\section{First wall correction in a circular flux tube}

\subsection{Premises and conventions}

A homogeneous isotropic solid of constant conductivity $k$ fills the semi-infinite tube $0\le r<b$, $z>0$. Conduction is steady and obeys Fourier's law, so the temperature $T(r,z)$ is harmonic. Heat enters through the centred disc $r<a$ of the face $z=0$, with $a<b$. The rest of the face and the side wall $r=b$ are insulated. The inward flux on the disc is $q(r)$, and the total heat flow is $Q=\int q\,dA>0$, where $dA$ is the area element of the disc.

Energy conservation fixes the mean gradient far from the source at $-Q/(\pi k b^2)$. The zero of temperature is chosen so that
\begin{equation}
T(r,z)+\frac{Qz}{\pi k b^2}\to 0\qquad (z\to\infty).
\label{far}
\end{equation}
The spreading resistance $R_s$ is the source temperature on this scale, divided by $Q$. It therefore excludes the one-dimensional resistance of the tube. Two sources are treated:
\begin{itemize}
\item the isothermal disc, whose source temperature is its common value $T_s$;
\item the disc with uniform flux $q=Q/(\pi a^2)$, whose source temperature is the area mean over the disc.
\end{itemize}
With $\varepsilon=a/b$, the result to be proved is
\begin{equation}
4kaR_s=C-\gamma\varepsilon+O(\varepsilon^3),\qquad
C=\begin{cases}1 & \text{isothermal disc},\\[2pt] 32/(3\pi^2) & \text{uniform flux, mean},\end{cases}
\label{claim}
\end{equation}
with one and the same constant
\begin{equation}
\gamma=\frac{4}{\pi^2}\int_0^\infty\left[\frac{4}{x^2}-\frac{1}{I_1(x)^2}\right]dx .
\label{gamma}
\end{equation}
Its value is 1.4093. Here $I_\nu$ and $K_\nu$ are the modified Bessel functions.

The flux determines the temperature. The difference of two solutions with equal $q$ has zero normal derivative on the whole boundary and tends to zero at large $z$. Its projection on a non-constant radial mode $J_0(\lambda r/b)$, with $J_1(\lambda)=0$, satisfies $A''=(\lambda/b)^2A$ and $A'(0)=0$. Hence $A\propto\cosh(\lambda z/b)$, which tends to zero only if $A=0$. The projection on the constant mode has zero slope and zero limit, so it vanishes too.

\subsection{A ring source without the wall}

Let unit heat flow enter a half-space, uniformly distributed over the surface circle $r=s$. A surface point source of unit strength produces $1/(2\pi k d)$ at distance $d$, because the flux $1/(2\pi d^2)$ through a hemisphere of area $2\pi d^2$ carries unit heat. The ring therefore produces
\begin{equation}
g_0(r,z;s)=\frac{1}{2\pi k}\left\langle\frac{1}{\sqrt{\varpi^2+z^2}}\right\rangle_\phi,
\qquad \varpi^2=r^2+s^2-2rs\cos\phi,
\end{equation}
where the bracket is the average over $\phi$. Two standard identities are used:
\begin{equation}
\frac{1}{\sqrt{\varpi^2+z^2}}=\frac{2}{\pi}\int_0^\infty K_0(t\varpi)\cos(tz)\,dt,
\qquad
\langle K_0(t\varpi)\rangle_\phi=I_0(tr_<)K_0(tr_>),
\end{equation}
the first for $\varpi>0$, the second being the averaged addition theorem, with $r_<$ and $r_>$ the smaller and larger of $r$ and $s$. For $r\ne s$ they give
\begin{equation}
g_0(r,z;s)=\frac{1}{\pi^2k}\int_0^\infty I_0(tr_<)K_0(tr_>)\cos(tz)\,dt .
\label{g0}
\end{equation}

\subsection{The field added by the wall}

Define $M(x)=K_1(x)/I_1(x)$ and
\begin{equation}
h(r,z;s)=\frac{1}{\pi^2k}\int_0^\infty\left[M(tb)I_0(ts)I_0(tr)\cos(tz)-\frac{2}{b^2t^2}\right]dt,\qquad s<b .
\label{h}
\end{equation}
The integral converges. At small argument
\begin{equation}
M(x)=\frac{2}{x^2}+\ln\frac{x}{2}+\gamma_{\mathrm E}-\frac34+o(1),
\label{small}
\end{equation}
with $\gamma_{\mathrm E}$ Euler's constant, so the bracket has at most a logarithmic singularity at $t=0$. At large argument $M(x)\sim\pi e^{-2x}$, so the first term decays at least as fast as $e^{-t(2b-r-s)}$, while the second decays as $t^{-2}$.

The sum $g=g_0+h$ is the temperature of the ring source in the tube, for the following reasons.

\begin{enumerate}
\item \emph{Harmonicity.} Each function $I_0(tr)\cos(tz)$ is harmonic, and the subtracted term is constant in space.

\item \emph{Face.} The derivative of $\cos(tz)$ with respect to $z$ vanishes at $z=0$, so $h$ carries no heat through the face. The prescribed source is supplied by $g_0$ alone.

\item \emph{Side wall.} Since $K_0'=-K_1$ and $I_0'=I_1$,
\begin{equation}
\left.\frac{\partial g}{\partial r}\right|_{r=b}
=\frac{1}{\pi^2k}\int_0^\infty t\,I_0(ts)\left[-K_1(tb)+M(tb)I_1(tb)\right]\cos(tz)\,dt=0 .
\end{equation}

\item \emph{Far field.} Adding and subtracting $2\cos(tz)/(b^2t^2)$ in \eqref{h} gives
\begin{align}
h={}&\frac{1}{\pi^2k}\int_0^\infty\left[M(tb)I_0(ts)I_0(tr)-\frac{2}{b^2t^2}\right]\cos(tz)\,dt\nonumber\\
&+\frac{2}{\pi^2kb^2}\int_0^\infty\frac{\cos(tz)-1}{t^2}\,dt .
\end{align}
The bracket in the first line is integrable, so that line tends to zero by the Riemann--Lebesgue lemma. The last integral equals $-\pi z/2$, so the second line is $-z/(\pi kb^2)$. As $g_0$ also tends to zero, $g$ satisfies \eqref{far} for unit heat flow, with no added constant.
\end{enumerate}

Superposition of rings gives the temperature on the disc for any axisymmetric flux:
\begin{equation}
T(r,0)=\int\left[g_0(r,0;s)+h(r,0;s)\right]q(s)\,dA_s .
\label{super}
\end{equation}

\subsection{Separation of the linear coefficient}

On the face, the substitution $x=tb$ turns \eqref{h} into
\begin{equation}
h(r,0;s)=-\frac{\gamma}{4kb}+e(r,s),
\label{split}
\end{equation}
where
\begin{align}
\gamma&=\frac{4}{\pi^2}\int_0^\infty\left[\frac{2}{x^2}-M(x)\right]dx,
\label{gamma1}\\
e(r,s)&=\frac{1}{\pi^2kb}\int_0^\infty M(x)\left[I_0\!\left(\frac{xr}{b}\right)I_0\!\left(\frac{xs}{b}\right)-1\right]dx .
\label{e}
\end{align}
The first term of \eqref{split} depends on neither $r$ nor $s$. This is the origin of the common coefficient.

Equation \eqref{gamma1} agrees with \eqref{gamma}. The Wronskian $I_1K_1'-I_1'K_1=-1/x$ gives $M'(x)=-1/[xI_1(x)^2]$. Let $F=2/x^2-M$. By \eqref{small} and the decay of $M$, the product $xF$ vanishes at both ends of the range, so integration by parts yields
\begin{equation}
\int_0^\infty F\,dx=-\int_0^\infty xF'\,dx
=\int_0^\infty\left[\frac{4}{x^2}-\frac{1}{I_1(x)^2}\right]dx .
\end{equation}
The power series of $I_1$ has positive coefficients and starts with $x/2$. Hence $I_1(x)>x/2$ for $x>0$, and $\gamma$ is positive.

The remainder $e$ has a simple bound. Since $M>0$ and $I_0\ge1$ increases with its argument, $0\le e(r,s)\le e(a,a)$ on the disc. Therefore
\begin{equation}
0\le4ka\,e(r,s)\le B(\varepsilon),\qquad
B(\varepsilon)=\frac{4\varepsilon}{\pi^2}\int_0^\infty M(x)\left[I_0(\varepsilon x)^2-1\right]dx .
\label{B}
\end{equation}
The integral converges for $\varepsilon<1$, because its integrand decays as $e^{-2(1-\varepsilon)x}$ apart from a power of $x$. The series of $I_0(\varepsilon x)^2-1$ contains positive even powers of $\varepsilon$ with non-negative coefficients, so $B(\varepsilon)/\varepsilon^3$ does not decrease with $\varepsilon$. For a fixed $\varepsilon_0<1$ and all $\varepsilon\le\varepsilon_0$,
\begin{equation}
B(\varepsilon)\le\left(\frac{\varepsilon}{\varepsilon_0}\right)^3B(\varepsilon_0),
\label{cubic}
\end{equation}
which is the required $O(\varepsilon^3)$ estimate.

\subsection{Uniform flux}

Set $q=Q/(\pi a^2)$ in \eqref{super} and average over the disc. The part from $g_0$ is the half-space resistance, $\langle1/d\rangle/(2\pi k)$, where $d$ is the distance between two points taken independently and uniformly from the disc.

To find this mean, let $D(a)=\iint dA\,dA'/d$ and let the disc grow from radius $\rho$ to $\rho+d\rho$. For a point on the rim, polar coordinates centred there give
\begin{equation}
\int\frac{dA'}{d}=\int_{-\pi/2}^{\pi/2}2\rho\cos\theta\,d\theta=4\rho .
\end{equation}
The new annulus has area $2\pi\rho\,d\rho$ and may supply either member of a pair. Hence $dD=2(4\rho)(2\pi\rho\,d\rho)$, and
\begin{equation}
D(a)=\int_0^a16\pi\rho^2\,d\rho=\frac{16\pi a^3}{3},\qquad
\left\langle\frac1d\right\rangle=\frac{D(a)}{\pi^2a^4}=\frac{16}{3\pi a}.
\end{equation}
The half-space resistance is thus $8/(3\pi^2ka)$, and multiplication by $4ka$ gives $C=32/(3\pi^2)$.

The area mean of $I_0(xr/b)$ over the disc is $2I_1(\varepsilon x)/(\varepsilon x)$. Averaging \eqref{split} over both points therefore gives
\begin{align}
4kaR_s&=\frac{32}{3\pi^2}-\gamma\varepsilon+\delta_u,
\label{uniform}\\
\delta_u&=\frac{4\varepsilon}{\pi^2}\int_0^\infty M(x)\left\{\left[\frac{2I_1(\varepsilon x)}{\varepsilon x}\right]^2-1\right\}dx .
\label{du}
\end{align}
As an average of $4ka\,e$, the remainder satisfies $0\le\delta_u\le B(\varepsilon)$. This proves \eqref{claim} for uniform flux.

\subsection{Isothermal disc}

The flux of the isothermal disc in the tube is not known in closed form, but the proof does not need it. It uses the density
\begin{equation}
\sigma(r)=\frac{1}{2\pi a\sqrt{a^2-r^2}},\qquad \int\sigma\,dA=1 .
\end{equation}
In a half-space this flux makes the disc isothermal. To show this, take polar coordinates $(\ell,\phi)$ centred on any point of the disc. The factor $1/\ell$ of the point-source field cancels the factor $\ell$ in the area element. Each straight line through the point cuts the disc in a chord of half-length $H$. With $u$ measured along the chord from its midpoint, $a^2-r^2=H^2-u^2$. The directions $0\le\phi<\pi$ cover all chords once, so
\begin{equation}
\int\frac{\sigma\,dA}{2\pi k\ell}
=\frac{1}{4\pi^2ka}\int_0^\pi d\phi\int_{-H}^{H}\frac{du}{\sqrt{H^2-u^2}}
=\frac{1}{4\pi^2ka}\,\pi^2=\frac{1}{4ka}.
\label{weber}
\end{equation}

Now let $q$ be the actual flux of the isothermal disc in the tube. Equation \eqref{super} has the constant left side $T_s$. Multiply it by $\sigma(r)$ and integrate over the disc. The kernel $g_0(r,0;s)$ is symmetric in $r$ and $s$, so \eqref{weber} applies to the integral over $r$:
\begin{align}
T_s&=\int q(s)\left[\int\sigma(r)g_0(r,0;s)\,dA_r\right]dA_s
+\iint\sigma(r)h(r,0;s)q(s)\,dA_r\,dA_s\nonumber\\
&=\frac{Q}{4ka}-\frac{\gamma Q}{4kb}+\iint\sigma(r)e(r,s)q(s)\,dA_r\,dA_s .
\label{iso}
\end{align}

The last integral can be bounded because $q\ge0$. By \eqref{far}, $T\to-\infty$ at large $z$, so $T$ has a maximum in the closed tube. Even reflection in $z$ turns the insulated points of the face with $r<b$ into interior points and the edge $r=b$, $z=0$ into a point of a smooth insulated wall. The strong maximum principle excludes interior maxima of the non-constant function $T$, and Hopf's lemma excludes maxima on the insulated wall. The maximum is therefore $T_s$, attained on the disc. Hence $T\le T_s$ in the solid, and the inward flux $-k\,\partial T/\partial z$ is non-negative on the disc.

With $\int\sigma\,dA=1$, $\int q\,dA=Q$ and \eqref{B}, equation \eqref{iso} becomes
\begin{equation}
4kaR_s=1-\gamma\varepsilon+\delta_i,\qquad0\le\delta_i\le B(\varepsilon).
\label{isobound}
\end{equation}
Together with \eqref{cubic} this completes the proof of \eqref{claim}. Division by $4ka$ shows that the leading change of $R_s$ due to the wall is $-\gamma/(4kb)$ for both sources. It contains the tube radius but not the source radius.

The straight lines $C-\gamma\varepsilon$ for the two sources are parallel, because the wall term is common to both. The plot shows them against $\varepsilon$, together with the uniform-flux result including its remainder \eqref{du} and the upper bound $1-\gamma\varepsilon+B(\varepsilon)$ for the isothermal disc. At small $\varepsilon$ these two curves run along their lines, and they rise above them as the source widens.

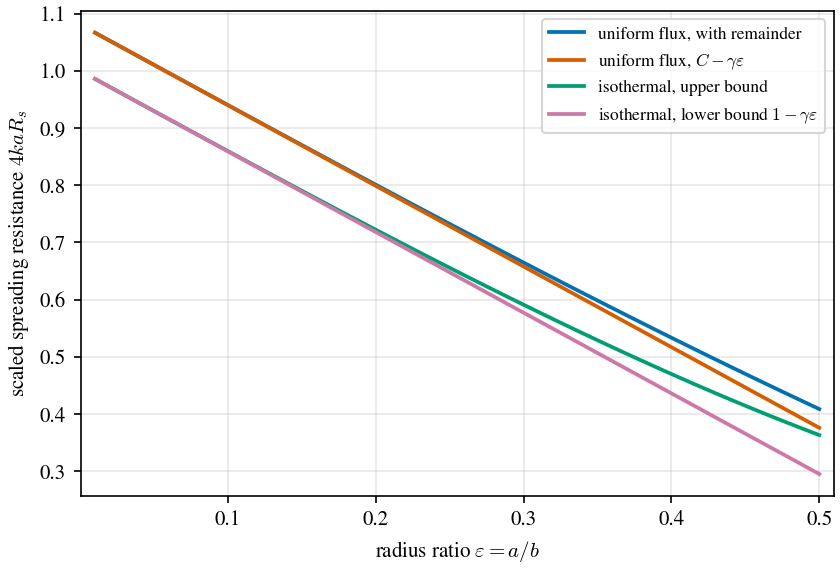

\subsection{A second evaluation by tube modes}

For uniform flux, the resistance also follows from a series that uses neither $g_0$ nor $h$. Let $\lambda_n$ be the positive zeros of $J_1$. The modes $J_0(\lambda_nr/b)$ satisfy the wall condition, and \eqref{far} permits
\begin{equation}
T=-\frac{Qz}{\pi kb^2}+\sum_{n=1}^\infty A_nJ_0\!\left(\frac{\lambda_nr}{b}\right)e^{-\lambda_nz/b}.
\end{equation}
Projection of the face flux on a mode, with $\int_0^bJ_0(\lambda_nr/b)^2r\,dr=b^2J_0(\lambda_n)^2/2$, gives
\begin{equation}
A_n=\frac{2Q}{\pi ka}\,\frac{J_1(\lambda_n\varepsilon)}{\lambda_n^2J_0(\lambda_n)^2}.
\end{equation}
The mean of the mode over the disc is $2J_1(\lambda_n\varepsilon)/(\lambda_n\varepsilon)$. Consequently
\begin{equation}
4kaR_s=\frac{16}{\pi\varepsilon}\sum_{n=1}^\infty\frac{J_1(\lambda_n\varepsilon)^2}{\lambda_n^3J_0(\lambda_n)^2}.
\label{modes}
\end{equation}
For large $n$, $\lambda_n\approx\pi(n+1/4)$ and $J_0(\lambda_n)^2\approx2/(\pi\lambda_n)$, while $J_1(\lambda_n\varepsilon)^2$ oscillates about $1/(\pi\lambda_n\varepsilon)$. With these forms, and the sum over $n>N$ replaced by an integral from $N+1/2$, the terms beyond the $N$th contribute approximately
\begin{equation}
\frac{8}{\pi\varepsilon^2}\int_{N+1/2}^\infty\frac{dn}{\pi^3(n+1/4)^3}=\frac{4}{\pi^4\varepsilon^2(N+3/4)^2}.
\label{tail}
\end{equation}

\subsection{Numerical illustration: tungsten contacts in a periodic test structure}

Consider a square array of identical circular tungsten contacts of radius 500 nm and pitch 5000 nm on a model substrate. The substrate has an assumed conductivity of 100 W/(m K) and is taken as semi-infinite. Each contact delivers 0.001 W to it, and the surface between contacts is insulated. No property of tungsten enters: a contact is represented by its circular footprint and the boundary condition on it.

By mirror symmetry no heat crosses the boundaries between cells. The model replaces the square cell of pitch $p$ by a circular tube of equal area, so $b=p/\sqrt{\pi}$. This gives $b$ = 2821 nm and $\varepsilon$ = 0.1772.

The common wall term $\gamma/(4kb)$ is 1249 K/W. The isolated isothermal contact has $1/(4ka)$ = 5000 K/W. For an isothermal disc in the equal-area circular tube, \eqref{isobound} with $B(\varepsilon)$ = 0.00285 places $R_s$ between 3751 and 3765 K/W. The corresponding temperature rise lies between 3.751 and 3.765 K.

For uniform flux in the same tube, the first two terms of \eqref{uniform} give $4kaR_s$ = 0.8310, and the remainder \eqref{du} raises this to 0.8324. The first 60 terms of \eqref{modes}, with the zeros taken from McMahon's expansion, and the tail \eqref{tail} together give 0.8324. The mean resistance is 4162 K/W, and the mean temperature rise is 4.162 K. These rises are measured from the one-dimensional far-field profile extrapolated to the face.